# Group classification of the Coulomb interaction in $f^n$

## 1. Conventions and result

### Interaction

Take $n$ electrons in one $f$ shell with a common radial function, and put $\hbar=1$. Within the shell the repulsion is

$$H=\sum_{k=0,2,4,6}F^k\sum_{i<j}C^k_i\cdot C^k_j=\sum_kF_kf_k .$$

Here $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$, the $F^k$ are the Slater integrals, and $F_0=F^0$, $F_2=F^2/15^2$, $F_4=F^4/33^2$, $F_6=(5/429)^2F^6$. Superscripts on $F$ and $E$ are labels.

Let $V$ be the seven-dimensional orbital space, with a real orthonormal basis labelled $a,b,c,d$. A spin-free pair operator $x$ on $V\otimes V$ has the tensor $x_{ab,cd}=\langle ac|x|bd\rangle$ and generates $\hat x=\sum_{i<j}x_{ij}$. A rotational scalar has the form $x=\sum_Lx_L\pi_L$, where $\pi_L$ projects on the pair angular momentum $L=0,\dots,6$. Even $L$ are singlets and odd $L$ are triplets. The seven *pair energies* $x_L$ fix $\hat x$ for every $n$.

Write $P=(-1)^L$ for orbital exchange and $K=7\pi_0$. The tensors of $1$, $P$ and $K$ are $\delta_{ab}\delta_{cd}$, $\delta_{ad}\delta_{cb}$ and $\delta_{ac}\delta_{bd}$.

Let $t^k$ be the one-electron tensor with reduced element $\sqrt{2k+1}$, in Edmonds' convention. The product $d_k=t^k_1\cdot t^k_2$ has the pair energies

$$(d_k)_L=(-1)^L(2k+1)\begin{Bmatrix}3&3&k\\3&3&L\end{Bmatrix}.\tag{1}$$

With $\langle3\|C^k\|3\rangle=-7\begin{pmatrix}3&k&3\\0&0&0\end{pmatrix}$ this gives

$$f_k=\gamma_k\hat d_k,\qquad(\gamma_0,\gamma_2,\gamma_4,\gamma_6)=(7,84,154,924).\tag{2}$$

**Table 1.** Pair energies. That of $f_0$ is 1 for every $L$. The last four columns are derived below.

| $L$ | Term | $f_2$ | $f_4$ | $f_6$ | $\omega$ | $\epsilon_1$ | $\epsilon_2$ | $\epsilon_3$ |
|---|---|---|---|---|---|---|---|---|
| 0 | $^1S$ | 60 | 198 | 1716 | 0 | 9 | 0 | 0 |
| 1 | $^3P$ | 45 | 33 | -1287 | -11 | 0 | 0 | 33 |
| 2 | $^1D$ | 19 | -99 | 715 | -11 | 2 | 286 | -11 |
| 3 | $^3F$ | -10 | -33 | -286 | 0 | 0 | 0 | 0 |
| 4 | $^1G$ | -30 | 97 | 78 | -4 | 2 | -260 | -4 |
| 5 | $^3H$ | -25 | -51 | -13 | 3 | 0 | 0 | -9 |
| 6 | $^1I$ | 25 | 9 | 1 | 7 | 2 | 70 | 7 |

### Groups

The odd-rank $t^k$ are antisymmetric matrices and generate $SO(7)$. Ranks 1 and 5 generate its subgroup $G_2$, and rank 1 generates the rotations. Representations are labelled $W=(w_1w_2w_3)$ and $U=(u_1u_2)$. The Casimir operators of $SO(7)$ and $G_2$ are normalised to the eigenvalues

$$\mathcal C=w_1(w_1+5)+w_2(w_2+3)+w_3(w_3+1),$$

$$12G=u_1^2+u_1u_2+u_2^2+5u_1+4u_2 .$$

The following branching rules are taken as known:

- $V=(100)\to(10)$, $(110)\to(10)+(11)$, $(200)\to(20)$, $(400)\to(40)$.
- $(111)\to(00)+(10)+(20)$, $(210)\to(11)+(20)+(21)$, $(220)\to(20)+(21)+(22)$.
- $(10)$ contains $L=3$; $(11)$ contains $L=1,5$; $(20)$ contains $L=2,4,6$; $(21)$ contains $L=2,3,4,5,7,8$.
- $(22)$ and $(40)$ each contain $L=0$ once.

Define

$$\Omega=\tfrac12L(L+1)-12G .$$

It is quadratic in the generators, and its one-electron part is $6-6=0$. Hence $\Omega=\hat\omega$ for a pair operator $\omega$. The pair states belong to $(00)$, $(10)$, $(11)$ and $(20)$, with $12G=0,6,12,14$; this gives the column $\omega$ of Table 1.

### Quasispin

With electron creation operators $\psi^\dagger_{a\sigma}$, put

$$Q_+=\sum_a\psi^\dagger_{a\uparrow}\psi^\dagger_{a\downarrow},\qquad Q_-=Q_+^\dagger,\qquad Q_0=\tfrac12(n-7).$$

These obey the angular momentum algebra and commute with the spin and with $SO(7)$. A state of seniority $v$ is a $v$-electron state annihilated by $Q_-$, raised $(n-v)/2$ times by $Q_+$ and normalised by a positive factor. It has $Q=(7-v)/2$ and $M_Q=(n-7)/2$. Since $Q_+$ creates the $L=0$ pair with squared norm 7, $\hat K=Q_+Q_-$.

### Result

The interaction is $H=\sum_{i=0}^3E^ie_i$, where $e_i=\hat\epsilon_i$ and

$$\begin{aligned}E^0&=F_0-10F_2-33F_4-286F_6,\\E^1&=(70F_2+231F_4+2002F_6)/9,\\E^2&=(F_2-3F_4+7F_6)/9,\\E^3&=(5F_2+6F_4-91F_6)/3.\end{aligned}\tag{3}$$

The first two operators are $SO(7)$ invariants, with the values

$$e_0=\tfrac12n(n-1),\qquad e_1=\tfrac92(n-v)+\tfrac14v(v+2)-S(S+1).\tag{4}$$

The operator $e_2$ belongs to $(400)(40)$ and $e_3$ to $(220)(22)$. Both $e_2$ and $\Omega$ have quasispin rank 0, and $e_3+\Omega$ has rank 2.

The Wigner–Eckart theorem turns these ranks into a dependence on $n$. Rank 0 makes $e_2$ and $\Omega$ diagonal in $v$ and independent of $n$. Rank 2 allows $\Delta v=0,\pm2,\pm4$. At equal $v$ the elements are proportional to the Clebsch–Gordan coefficient $\langle QM_Q\,20|QM_Q\rangle$, hence to $3M_Q^2-Q(Q+1)$. At $n=v$, where $M_Q=-Q$, this factor is $Q(2Q-1)$. So for $v\le5$, with $\tau$ the remaining labels,

$$\langle f^nv\tau|e_3+\Omega|f^nv\tau'\rangle=\frac{3M_Q^2-Q(Q+1)}{Q(2Q-1)}\,\langle f^vv\tau|e_3+\Omega|f^vv\tau'\rangle.\tag{5}$$

For $v=6,7$ one has $Q<1$, and the triangle rule gives $e_3=-\Omega$ between states of equal $v$.

## 2. Route A: tensor symmetry and representation theory

### A1. Counting

The orbitals are real and the interaction is multiplicative. The Coulomb tensor is therefore symmetric in $ab$, in $cd$, and under exchange of the two index pairs. Call such tensors *Coulomb type*. They form the symmetric square of $\mathrm{Sym}^2V=(000)+(200)$:

$$\mathrm{Sym}^2(\mathrm{Sym}^2V)=[4]+[22]=2\,(000)+2\,(200)+(220)+(400).$$

Square brackets denote Young diagrams; $(400)$ and $(220)$ are the traceless parts of $[4]$ and $[22]$. By the branching rules $(200)$ has no $L=0$ state, while $(220)$ and $(400)$ have one each, in $(22)$ and $(40)$. So $H$ combines four operators: two invariants, one $(220)(22)$ and one $(400)(40)$.

### A2. The invariants

The invariant four-index tensors are $1$, $P$ and $K$. The swap $a\leftrightarrow b$ fixes $1$ and interchanges $P$ with $K$. The Coulomb-type invariants are thus $1$ and $P+K$. Choose

$$\epsilon_0=1,\qquad\epsilon_1=1+P+K,$$

so that $\epsilon_1$ vanishes on triplets. Then $e_0$ counts the pairs.

On antisymmetric states $P=-\tfrac12-2\,\mathbf s_1\cdot\mathbf s_2$, and $2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j=S(S+1)-\tfrac34n$. Hence

$$\hat1+\hat P=\tfrac14n(n+2)-S(S+1).$$

The quasispin algebra gives

$$\hat K=Q(Q+1)-M_Q(M_Q-1)=\tfrac14(n-v)(16-n-v).$$

In the sum the terms in $n^2$ cancel, leaving $e_1$ of (4).

### A3. The operator in (220)(22)

The operator $\omega$ is a symmetric bilinear form in the generators of $G_2$, so it lies in

$$\mathrm{Sym}^2(11)=(00)+(20)+(22).$$

It is a rotational scalar, which excludes $(20)$. Its $(00)$ part is proportional to the trace of the form. That trace is proportional to the one-electron value of $\Omega$, which is zero. So $\omega$ belongs to $(22)$.

As a bilinear form in the generators of $SO(7)$, it also lies in

$$\mathrm{Sym}^2(110)=(000)+(200)+(111)+(220).$$

Of these four, $(220)$ alone contains $(22)$. Thus $\omega$ is traceless and has no totally antisymmetric part, which would be $(111)$. Being antisymmetric in $ab$ and in $cd$, it then obeys the cyclic identity

$$\omega_{ab,cd}+\omega_{ac,db}+\omega_{ad,bc}=0 .$$

Index permutations commute with $SO(7)$ and preserve both labels. The combination $\omega_{ac,bd}+\omega_{ad,bc}$ is of Coulomb type. By the cyclic identity and $(\omega P)_{ab,cd}=-\omega_{ad,bc}$,

$$\omega_{ac,bd}+\omega_{ad,bc}=\omega_{ab,cd}+2\omega_{ad,bc}=(\omega-2\omega P)_{ab,cd}.$$

Fix sign and scale by

$$\epsilon_3=\omega(2P-1).\tag{6}$$

So $\epsilon_3=\omega$ on singlets and $\epsilon_3=-3\omega$ on triplets.

### A4. The operator in (400)(40)

A $(400)$ tensor $x$ is totally symmetric and traceless, so $xP=x$ and $xK=0$. Its pair energies vanish for odd $L$ and for $L=0$. Inequivalent representations are orthogonal under the trace on $V\otimes V$, which weights each level by $2L+1$. Orthogonality to $1$ and to $\omega$ reads

$$5x_2+9x_4+13x_6=0,\qquad-55x_2-36x_4+91x_6=0 .$$

The solution is unique up to scale. Choose $(x_2,x_4,x_6)=(286,-260,70)$ and call it $\epsilon_2$.

### A5. The parameters

By A1 the Coulomb pair energies $H_L$ are combinations of the four $\epsilon_i$. Four levels fix the coefficients:

$$H_3=E^0,\qquad H_0=E^0+9E^1,\qquad H_5=E^0-9E^3,$$

$$H_6=E^0+2E^1+70E^2+7E^3 .$$

Insert the columns $f_k$ of Table 1. The first equation is $E^0$ of (3), and the others give

$$\begin{aligned}9E^1&=H_0-H_3=70F_2+231F_4+2002F_6,\\9E^3&=H_3-H_5=3(5F_2+6F_4-91F_6),\\70E^2&=H_6-H_3-2E^1-7E^3=\tfrac{70}9(F_2-3F_4+7F_6).\end{aligned}$$

This proves (3).

### A6. Quasispin ranks

The pairs $(\psi^\dagger_{a\uparrow},\psi_{a\downarrow})$ and $(\psi^\dagger_{a\downarrow},-\psi_{a\uparrow})$ are quasispin doublets. The 28 field operators therefore span $V\otimes\mathbb C^4$, where $\mathbb C^4$ has spin and quasispin ranks $(s,\kappa)=(\tfrac12,\tfrac12)$.

Every anticommutator contracts two orbital indices. For a traceless tensor these contractions vanish, and $\hat x$ is a totally antisymmetric product of four field operators. The dual Cauchy formula classifies such products:

$$\Lambda^4(V\otimes\mathbb C^4)=\bigoplus_\lambda[\lambda]_V\otimes[\tilde\lambda]_{\mathbb C^4},$$

with $\tilde\lambda$ the transposed diagram.

For $e_2$, $\lambda=[4]$ and $\tilde\lambda=[1^4]$. This representation is one-dimensional, so $\kappa=0$.

For $(220)$, $\lambda=\tilde\lambda=[22]$. Use $\Lambda^2\mathbb C^4=(1,0)+(0,1)$, whose symmetric square is $[22]+[1^4]$. Removing the scalar $[1^4]$ leaves

$$[22]=(0,0)+(1,1)+(2,0)+(0,2).$$

The spin-free, number-conserving rotational scalars in $(220)(22)$ thus form a plane, with one direction of rank 0 and one of rank 2. The plane is spanned by $\hat\omega$ and $\widehat{\omega P}$. The first is $\Omega$, which is built from $SO(7)$ generators and so has rank 0.

The rank-2 direction is orthogonal to $\Omega$ under the trace over all occupations of the shell. Apply Wick's theorem to that trace. Contractions within a traceless operator vanish, and those between the two operators are proportional to their trace over $f^2$. There the sum of $(2S+1)(2L+1)\omega_L^2$ is 1386 over the singlets and 1386 over the triplets. These enter the product of $\omega$ and $\omega P$ with opposite signs and cancel. By (6),

$$e_3+\Omega=2\,\widehat{\omega P}$$

is therefore the operator of rank 2.

## 3. Route B: multipole algebra and commutators

### B1. Multipole coordinates

For even $k$, choose Hermitian combinations $t^{kq}$ of the components of $t^k$. They are real symmetric matrices, orthonormal under the trace, and traceless for $k>0$. Read as a pair wave function, such a matrix is a state $|t^{kq}\rangle$ with $L=k$. Thus

$$d_k=\sum_qt^{kq}\otimes t^{kq},\qquad\pi_k=\sum_q|t^{kq}\rangle\langle t^{kq}|,\qquad\sum_q(t^{kq})^2=\frac{2k+1}7 .\tag{7}$$

The 28 matrices are a basis of the symmetric matrices. Their completeness relation is

$$d_0+d_2+d_4+d_6=\tfrac12(P+K).\tag{8}$$

Describe an operator $x=\sum_ky_kd_k$ by its coefficients $y_k$. By (2), the Coulomb interaction has $y^H_k=\gamma_kF_k$.

### B2. Diagonalising the recoupling matrix

Let $N_{Lk}=(d_k)_L$ for $L,k=2,4,6$. Its entries are those of Table 1 divided by $\gamma_k$. Each row sums to $5/14$, the trace is $6/7$ and the determinant is $-5/28$. One eigenvalue is therefore $5/14$; the other two have sum $\tfrac12$ and product $-\tfrac12$. Solving for the eigenvectors gives

- $y^{(1)}=(2,2,2)$, with eigenvalue $5/14$;
- $y^{(2)}=(286,-260,70)$, with eigenvalue $1$;
- $y^{(3)}=(22,8,-14)$, with eigenvalue $-\tfrac12$.

Define

$$\begin{aligned}\epsilon_0&=7d_0,&\epsilon_1&=9d_0+2(d_2+d_4+d_6),\\\epsilon_2&=286d_2-260d_4+70d_6,\qquad&\epsilon_3&=22d_2+8d_4-14d_6.\end{aligned}$$

The scales and the $d_0$ term of $\epsilon_1$ are conventions. Equation (1) then yields the last three columns of Table 1. Comparing these columns with the coefficients and with $\omega$ shows that

$$\epsilon_2=P\epsilon_2=\sum_ky^{(2)}_k\pi_k,\qquad\epsilon_3=\omega(2P-1),\qquad\sum_ky^{(3)}_k\pi_k=-\omega(1+P).\tag{9}$$

By (1), $(2L+1)N_{Lk}$ is symmetric. The eigenvectors are therefore orthogonal in the product $\langle y,y'\rangle=\sum_{k=2,4,6}(2k+1)y_ky'_k$, and

$$E^i=\frac{\langle y^{(i)},y^H\rangle}{\langle y^{(i)},y^{(i)}\rangle},\qquad i=1,2,3 .$$

| $i$ | Numerator | Denominator |
|---|---|---|
| 1 | 12 $(70F_2+231F_4+2002F_6)$ | 9 × 12 |
| 2 | 120120 $(F_2-3F_4+7F_6)$ | 9 × 120120 |
| 3 | 1848 $(5F_2+6F_4-91F_6)$ | 3 × 1848 |

The coefficient of $d_0$ gives $7F_0=7E^0+9E^1$. Together these are (3).

### B3. The values of $e_0$ and $e_1$

Since $7d_0=1$, $e_0$ counts the pairs. By (8), $\epsilon_1=1+P+K$, an $SO(7)$ invariant. For each $t=t^{kq}$ define

$$T=\sum_{ab\sigma}t_{ab}\psi^\dagger_{a\sigma}\psi_{b\sigma},\qquad\Pi^\dagger=\sum_{ab}t_{ab}\psi^\dagger_{a\uparrow}\psi^\dagger_{b\downarrow}.$$

The anticommutation rules and (7) give

$$\sum_qT^2=2\hat d_k+\frac{(2k+1)n}7,\qquad\sum_q\tfrac12\{\Pi^\dagger,\Pi\}=\hat\pi_k+\frac{(2k+1)(7-n)}{14}.\tag{10}$$

Hence $e_1=\tfrac12n(n-1)-4n+\sum T^2$, the sum running over all 28 matrices.

From $[T,Q_+]=2\Pi^\dagger$ follows $[T^2,Q_+]=4\Pi^\dagger T+2[T,\Pi^\dagger]$. The last commutator creates the pair with wave function $2t^2$, and $\sum t^2=4$, so $\sum[T,\Pi^\dagger]=8Q_+$. Completeness gives $\sum\Pi^\dagger T=-\tfrac12Q_+n$. The terms $\tfrac12n(n-1)-4n$ contribute $Q_+(2n-7)$. Altogether

$$[e_1,Q_+]=Q_+(16-2n)+Q_+(2n-7)=9Q_+ .$$

Each added pair raises $e_1$ by 9, which is the term $\tfrac92(n-v)$.

At $n=v$, $\hat K$ gives zero. Take $M_S=S$, so that $n_\uparrow=v/2+S$ and $n_\downarrow=v/2-S$. Pairs of equal spin have $1+P=0$. There are $n_\uparrow n_\downarrow$ pairs of opposite spin, and their exchange operators sum to $n_\downarrow-S_-S_+$, which is $n_\downarrow$ on this state. So

$$e_1=(n_\uparrow+1)n_\downarrow=\tfrac14v(v+2)-S(S+1),$$

which completes (4).

### B4. Group labels

Orthogonality to $y^{(1)}$ means that $y^{(2)}$ and $y^{(3)}$ satisfy

$$y_0=0,\qquad\sum_k(2k+1)y_k=0.\tag{11}$$

Take the generators $J_{ab}=-i(|a\rangle\langle b|-|b\rangle\langle a|)$ with $a<b$. On operators the Casimir operator acts as $\mathcal Cx=\sum[J,[J,x]]$, with $J$ summed over both electrons. Direct multiplication gives

$$\sum[J,[J,t]]=14t,\qquad\Gamma\equiv\sum J\otimes J=P-K,$$

for traceless symmetric $t$. Therefore

$$\mathcal C(t\otimes t)=28\,t\otimes t+2\{\Gamma,t\otimes t\}-2(t\otimes1)\Gamma(1\otimes t)-2(1\otimes t)\Gamma(t\otimes1).$$

Here $(t\otimes1)\Gamma(1\otimes t)=(t^2\otimes1)P-|t\rangle\langle t|$, and likewise with the factors interchanged. Sum with coefficients obeying (11). The terms in $t^2$ cancel by (7). Also $Kx=0$, because $x_0=\sum_k(2k+1)y_k/7=0$. What remains is

$$\mathcal Cx=28x+4Px+4\sum_ky_k\pi_k .$$

Insert (9):

$$\mathcal C\epsilon_2=(28+4+4)\epsilon_2=36\epsilon_2,\qquad\mathcal C\epsilon_3=28\epsilon_3+4\omega(1-2P)=24\epsilon_3 .$$

A four-index tensor contains $(000)$, $(110)$, $(111)$, $(200)$, $(211)$, $(220)$, $(310)$ and $(400)$. Their Casimir values are $0,10,12,14,20,24,28,36$, all different. So $e_2$ belongs to $(400)$ and $e_3$ to $(220)$. Both are rotational scalars, and the branching rules place them in $(40)$ and $(22)$.

### B5. Quasispin ranks

For traceless symmetric $t$,

$$[Q_+,T]=-2\Pi^\dagger,\qquad[Q_-,\Pi^\dagger]=-T,\qquad[Q_+,\Pi^\dagger]=0 .$$

So $(\Pi^\dagger,T/2,\Pi)$ transform like $(Q_+,Q_0,Q_-)$ and form a quasispin vector $\mathbf R$. Its square and its quadrupole component are

$$\mathbf R^2=\tfrac14T^2+\tfrac12\{\Pi^\dagger,\Pi\},\qquad3R_0^2-\mathbf R^2=\tfrac12T^2-\tfrac12\{\Pi^\dagger,\Pi\},$$

of ranks 0 and 2. Sum them over $q$ with (10), and over $k$ with coefficients obeying (11). The constants and the terms linear in $n$ cancel, so that

$$\sum_ky_k(\hat d_k+2\hat\pi_k)\ \text{ has rank 0},\qquad\sum_ky_k(\hat d_k-\hat\pi_k)\ \text{ has rank 2}.$$

For $y^{(2)}$, equation (9) makes the first sum $3e_2$ and the second zero. Thus $e_2$ has rank 0.

For $y^{(3)}$, the two pair operators are

$$\omega(2P-1)-2\omega(1+P)=-3\omega,$$

$$\omega(2P-1)+\omega(1+P)=3\omega P=\tfrac32(\epsilon_3+\omega).$$

Thus $\Omega$ has rank 0 and $e_3+\Omega$ has rank 2.

## 4. The $^5D$–$^7F$ gap of a model Eu³⁺ ion

Model the ion as a pure $4f^6$ configuration governed by $H$, without spin–orbit coupling or crystal field. The gap is then a difference of term energies.

**The septet.** Its orbital space is $\Lambda^6V\cong V$, so it has $v=6$, $U=(10)$, $L=3$ and $\Omega=0$. All its pairs are triplets, so $e_1=e_2=0$ and $e_3=-3\Omega=0$. Its energy is $15E^0$.

**The quintets.** At $M_S=2$ five spins are up and one is down. The orbital space is

$$\Lambda^5V\otimes V\cong(110)\otimes(100)=(100)+(111)+(210).$$

Here $(100)$ is the septet. The part $(111)\cong\Lambda^4V$ continues the quintets of $f^4$ and has $v=4$, while $(210)$ has $v=6$. The branching rules give three $^5D$ states:

| State | $v$ | $W$ | $U$ | $\Omega$ |
|---|---|---|---|---|
| 1 | 4 | (111) | (20) | −11 |
| 2 | 6 | (210) | (20) | −11 |
| 3 | 6 | (210) | (21) | −18 |

Equation (4) gives $e_1=9,6,6$. States 2 and 3 have $Q=\tfrac12$, so their diagonal elements are $e_3=-\Omega=11$ and $18$.

State 1 descends from $^5D$ of $f^4$, where all pairs are triplets. There $e_2=0$ and $e_3+\Omega=-2\Omega=22$. In $f^6$ it has $Q=\tfrac32$ and $M_Q=-\tfrac12$, so the factor in (5) is $-1$. Hence $e_2=0$ and $e_3=-22+11=-11$.

**The remaining elements.** Treat the five up spins as two holes coupled to $j=1,3,5$, and couple these to the down-spin electron to give $L=2$. For $k>0$ a hole carries $(-1)^{k+1}$ times the electron's tensor $t^k$. Since $\Lambda^5V\cong\Lambda^2V$, the up spins contribute $x_j$ among themselves when $x$ is $\epsilon_1$, $\epsilon_2$, $\epsilon_3$ or $\omega$. Recoupling the opposite-spin part gives

$$\langle j|\hat x|j'\rangle=\Big(x_j+\tfrac57y_0\Big)\delta_{jj'}+2\sqrt{(2j+1)(2j'+1)}\sum_{k>0}(2k+1)y_k\begin{Bmatrix}2&3&j\\k&j'&3\end{Bmatrix}\begin{Bmatrix}3&j&3\\j'&3&k\end{Bmatrix}.$$

For $\Omega$ use $\omega=22d_1-6d_5$, which reproduces its pair energies by (1). States 1, 2 and 3 are the common eigenvectors of the matrices of $e_1$ and $\Omega$. Choose their phases so that the elements 12 and 13 of $e_3$ are positive.

Express energies as wavenumbers, and assume the round model values $F_2$ = 400 cm⁻¹, $F_4$ = 55 cm⁻¹ and $F_6$ = 6 cm⁻¹. Then (3) gives $E^1$ = 5857 cm⁻¹, $E^2$ = 30.8 cm⁻¹ and $E^3$ = 594.7 cm⁻¹.

**Table 2.** The symmetric $^5D$ matrix of $f^6$.

| Element | $e_1$ | $e_2$ | $e_3$ | $H-15E^0$ (cm⁻¹) |
|---|---|---|---|---|
| 11 | 9 | 0 | −11 | 46176 |
| 22 | 6 | 122.57 | 11 | 45458 |
| 33 | 6 | -161.57 | 18 | 40876 |
| 12 | 0 | 0 | 11.76 | 6993 |
| 13 | 0 | 0 | 36.85 | 21912 |
| 23 | 0 | 384.07 | 0 | 11821 |

The recoupled matrix reproduces the elements found from (4) and (5). As the ranks require, $e_2$ does not connect $v=4$ with $v=6$, and $e_3$ is diagonal within $v=6$.

The lowest eigenvalue is the model's $^5D$–$^7F$ gap: 20613 cm⁻¹, or 2.56 eV. It is independent of $F_0$, because both terms contain $15E^0$. Mixing puts it 20263 cm⁻¹ below the smallest diagonal element. States 1, 2 and 3 enter its eigenvector with the weights 0.37, 0.04 and 0.59. So $v$, $W$ and $U$ label the basis and are not conserved by $H$.

The lowest $^5D$ level lies far below all three diagonal elements of $H-15E^0$ over the whole range of $F_2$ in the figure, so the strong mixing is not peculiar to the model value $F_2$ = 400 cm⁻¹, marked by the vertical line. The energies are measured from $^7F$, with $F_4$ = 55 cm⁻¹ and $F_6$ = 6 cm⁻¹ held fixed.

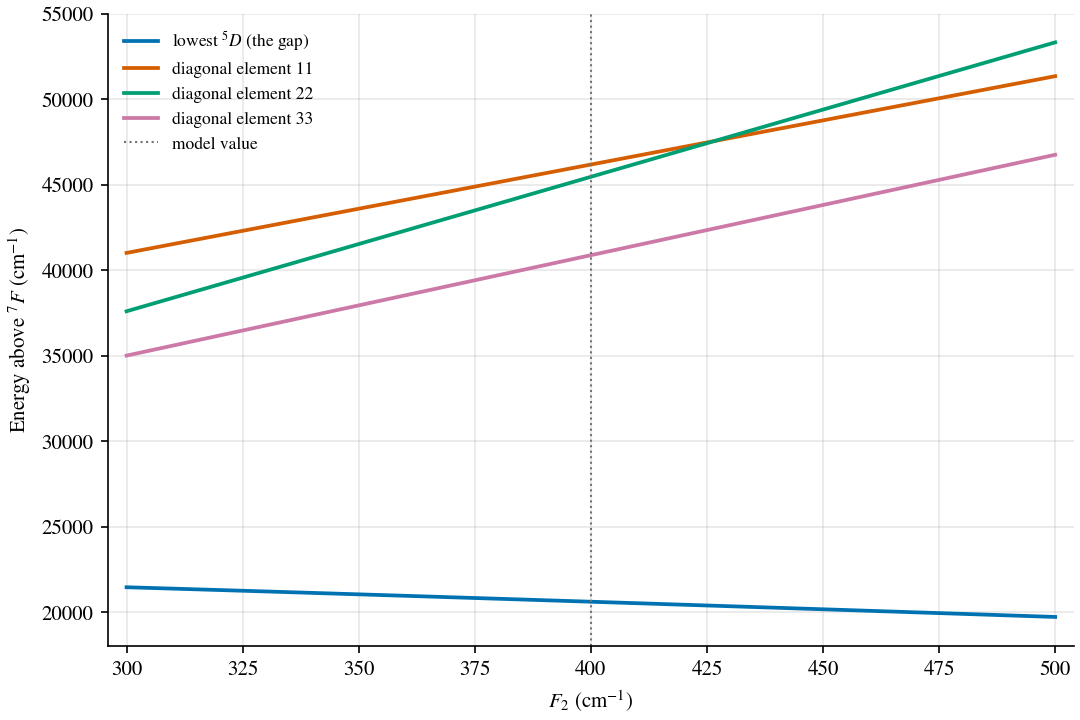

## 5. What each route assumes

**Both routes** assume one $f$ shell with a common radial function, and a spin-independent, rotationally invariant pair interaction restricted to that shell. Neither puts a condition on the values of the $F^k$. Both take as known the branching rules, the Casimir eigenvalues and the recoupling formula (1). Both pass from the ranks to (5) by the Wigner–Eckart theorem, with the phases fixed by $Q_+$.

**Route A** takes from the interaction the index symmetry of a multiplicative potential between real orbitals. It assumes the three symmetric-square decompositions, the dual Cauchy formula and Wick's theorem. The group $G_2$ is an input, since $\epsilon_3$ is built from its Casimir operator. The four operators and their ranks are obtained without $6j$ symbols. Four Coulomb pair energies then fix the parameters, and the other three follow from them.

**Route B** takes from the interaction its expansion in the even multipoles $k=0,2,4,6$. It assumes the $6j$ values for all seven pair levels, the completeness of the symmetric matrices, the fermion anticommutation rules and the list of representations in a four-index tensor. It uses neither the symmetric-square decompositions nor the Cauchy formula. The operators arise as eigenvectors of $N$, and their $SO(7)$ labels and quasispin ranks follow from commutators. The group $G_2$ enters afterwards, to identify $\omega$ in (9) and to supply the labels $(40)$ and $(22)$.